Appendix. Decay rate and large-order perturbation series of a phase qubit

Problem

An aluminium phase qubit is modelled as a current-biased Josephson junction without dissipation, at zero temperature. The phase difference φ ranges over the real line and has the Hamiltonian

H_J = −(1/2)(ħ²/M) d²/dφ² − E_J (cos φ + sφ),   (1)

with E_J = ħI_c/(2e), M = C(ħ/2e)² and e the elementary charge. The critical current I_c = 20 µA and the capacitance C = 5 pF are assumed parameters, so all numerical results belong to this model junction. The bias current is the fraction s = 0.99 of I_c. The potential is to be replaced by its cubic Taylor polynomial about the inflection point φ = π/2.

(a) Reduce the Hamiltonian to

H = p²/2 + x²/2 − gx³,   p = −i d/dx,   g > 0,   (2)

and count the harmonic levels below the top of the barrier.

(b) Derive the decay rate of the lowest state to leading order as g → 0, and evaluate it.

(c) The energy of this state has the expansion E ∼ 1/2 + a₁λ + a₂λ² + …, with λ = g². Find aₖ at large k and compare with direct perturbation theory up to k = 10. Take as premises that E(λ) is analytic in the plane cut along the positive real axis, is real for λ < 0, has this asymptotic expansion throughout the cut plane, and is bounded at large |λ| by a power of |λ| with exponent below one. On the upper edge of the cut it equals the energy of the decaying state.

(d) Find the anharmonic shift of the lowest level, and relate the smallest term of the series to the width of the level.

Solution

(a) Reduction to the cubic oscillator

Put φ = π/2 + θ. Apart from a constant, the potential is E_J(sin θ − sθ), whose cubic polynomial is E_J[(1 − s)θ − θ³/6]. This has its minimum at θ = −θ₀, where θ₀ = √(2(1 − s)). With q = θ + θ₀, and with energy measured from the minimum,

U = E_J(θ₀q²/2 − q³/6).

The frequency of small oscillations and the oscillator length are

ω = √(E_Jθ₀/M),   ℓ = √(ħ/(Mω)).

Setting q = ℓx and measuring energy in units of ħω gives (2), with

g = E_Jℓ³/(6ħω) = ℓ/(6θ₀).

The data give E_J = 6.58 × 10⁻²¹ J, M = 5.42 × 10⁻⁴³ J s² and θ₀ = 0.141. Hence ω = 4.15 × 10¹⁰ s⁻¹, f = ω/2π = 6.60 GHz, ℓ = 0.0685 and g = 0.0808.

The potential V = x²/2 − gx³ has its maximum at x = 1/(3g), of height 1/(54g²) = 2.84. In laboratory units the barrier is h × 18.7 GHz. Three harmonic levels n + 1/2, those with n = 0, 1 and 2, lie below its top.

(b) Decay rate

Measure time t in units of 1/ω. The decaying state is a purely outgoing wave beyond the barrier, with time dependence exp(−iEt) and Im E = −γ/2. Its probability falls as exp(−γt), so the physical rate is ωγ and the width is ħωγ.

The continuity equation, integrated from −∞ to a point just beyond the barrier, gives γ as the outgoing current j divided by the norm in that region. As g → 0 the norm comes from the well, where E → 1/2 and

ψ = π^(−1/4) exp(−x²/2).   (3)

This function is normalised, so γ = j to leading order.

Beyond the outer turning point x₂ the outgoing WKB wave has the form A P^(−1/2) exp(i∫P dx + iπ/4), with P = √(2(E − V)) and the integral starting at x₂. It carries the current j = |A|². The connection formula for a linear turning point continues it into the barrier, where the part that grows towards the well is

ψ = A κ^(−1/2) exp(∫ₓ^x₂ κ dx′),   κ = √(2(V − E)).   (4)

Inside the barrier V is of order 1/g², while E is 1/2. We therefore expand the exponent to first order in E, using κ ≈ Q − 1/(2Q) with Q = x√(1 − 2gx), the value of κ at E = 0. The upper limit becomes x₀ = 1/(2g). Its displacement adds no first-order term, because κ vanishes at the turning point. With y = 2gx and u = √(1 − 2gx), the two integrals needed are

S = 2∫₀^x₀ Q dx = (1/(2g²)) ∫₀¹ y√(1 − y) dy = 2/(15g²),

∫ₓ^x₀ dx′/Q = ln[(1 + u)/(1 − u)].

For g → 0 there is a range 1 ≪ x ≪ g^(−1/3) in which both (3) and (4) hold. There κ ≈ x in the prefactor, the integral of Q from x to x₀ is S/2 − x²/2, and the logarithm is ln(2/(gx)). Equation (4) becomes

ψ = A x^(−1/2) (gx/2)^(1/2) exp(S/2 − x²/2).

The powers of x cancel, and comparison with (3) fixes A = π^(−1/4) (2/g)^(1/2) exp(−S/2). To leading order as g → 0,

γ = [2/(g√π)] exp(−2/(15g²)).   (5)

For the junction S = 20.44 and γ = 1.9 × 10⁻⁸. The leading-order decay rate is ωγ = 770 s⁻¹, the lifetime is 1.3 ms, and the width is h × 120 Hz.

(c) Large orders

The reflection x → −x reverses the sign of g, which is why the series contains even powers of g alone. Since E is real for λ < 0, its values on the two edges of the cut are complex conjugates, and E(λ + i0) − E(λ − i0) = −iγ(λ). Apply Cauchy's theorem to (E − 1/2)/λ on a contour that encloses the cut plane. By the premises, the large circle and the small circle around the origin contribute nothing in the limit, so

E(λ) = 1/2 − (λ/2π) ∫₀^∞ γ(μ) dμ/[μ(μ − λ)].

Expansion in powers of λ gives, for k ≥ 1,

aₖ = −(1/2π) ∫₀^∞ γ(μ) μ^(−k−1) dμ.   (6)

The width is an outgoing current divided by a norm and is positive. Every aₖ is therefore negative.

At large k the factor μ^(−k−1) concentrates the integral at small μ, where (5) applies with g² = μ. The integrand is then proportional to μ^(−k−3/2) exp(−2/(15μ)), and its peak, at μ = 2/[15(k + 3/2)], moves to zero as k grows. The substitution w = 2/(15μ) turns the integral into Euler's gamma function Γ, with the result

aₖ ∼ bₖ = −π^(−3/2) (15/2)^(k+1/2) Γ(k + 1/2),   k → ∞.   (7)

For the direct calculation write ψ = Σ gᵐψₘ in the oscillator basis |n⟩, with ψ₀ = |0⟩ and ⟨0|ψₘ⟩ = 0 for m ≥ 1. Let G be the sum of |n⟩⟨n|/n over n ≥ 1. Equating powers of g in Hψ = Eψ gives

ψₘ = G(x³ψₘ₋₁ + Σₖ aₖψₘ₋₂ₖ),   aₖ = −⟨0|x³|ψ₂ₖ₋₁⟩,   (8)

where the sum runs over 1 ≤ k < m/2. From ⟨1|x³|0⟩² = 9/8 and ⟨3|x³|0⟩² = 3/4 follows a₁ = −(9/8 + 1/4) = −11/8. Since x³ changes n by at most 3, the states with n ≤ 30 determine all coefficients up to k = 10. Equations (7) and (8) give:

k  |  −aₖ  |  −bₖ  |  rₖ = aₖ/bₖ
1  |  1.375  |  3.269  |  0.421
2  |  14.53  |  36.78  |  0.395
4  |  9400  |  1.810 × 10⁴  |  0.519
6  |  1.640 × 10⁷  |  2.520 × 10⁷  |  0.651
9  |  3.457 × 10¹²  |  4.405 × 10¹²  |  0.7848
10  |  2.553 × 10¹⁴  |  3.139 × 10¹⁴  |  0.8134

Linear extrapolation of the last two ratios in 1/k to 1/k = 0 gives 10r₁₀ − 9r₉ = 1.07, to be compared with the limit 1 required by (7).

(d) Level shift and smallest term

The first correction shifts the level by ħωa₁g² = h × (−59.19 MHz). The sum of the first ten corrections is h × (−63.99 MHz), and the tenth has magnitude h × 235 Hz.

At large k the magnitude of a term is, by (7),

Tₖ = |bₖ|g²ᵏ = π^(−3/2) (15/2)^(1/2) Γ(k + 1/2) S^(−k),

so that Tₖ₊₁/Tₖ = (k + 1/2)/S. This ratio grows without bound, and the series diverges for every g > 0. The Tₖ are smallest at the integer k* nearest to S, here k* = 20, where ħωT_min = h × 11 Hz.

For large S, Stirling's formula gives Γ(k* + 1/2) S^(−k*) ≈ √(2π) exp(−S). Combining this with (5),

T_min ≈ (√15/π) exp(−S) = γ/√(2πS).   (9)

The smallest term of the perturbation series thus carries the same exponential as the tunnelling rate. For the model junction it is smaller than the width, h × 120 Hz, by the factor √(2πS) = 11.3.

A shallow minimum at k* = 20, lying below the level width, separates the falling terms of the series from the growing ones. The curve shows ħωTₖ/h against the order k for the model junction, g = 0.0808, and the horizontal line is the width ħωγ/h. The points are the directly calculated terms ħω|aₖ|g²ᵏ/h up to k = 10, which lie below the curve and approach it at the higher orders.

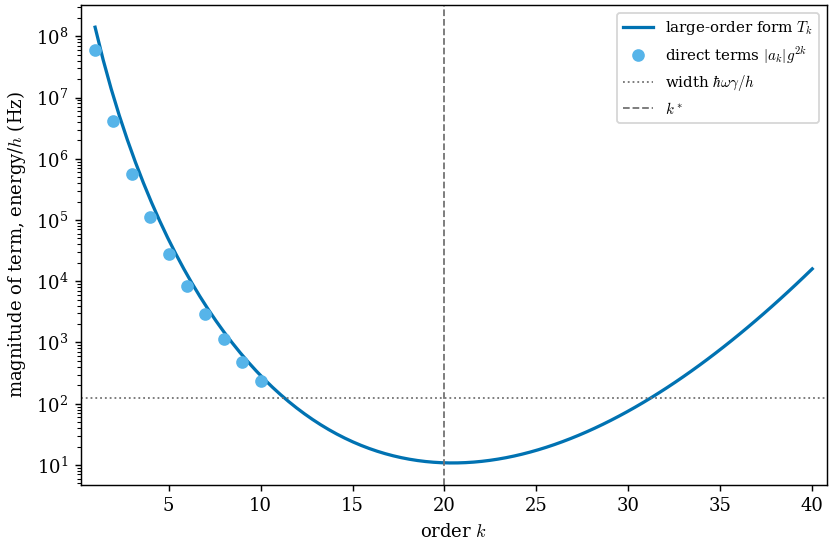

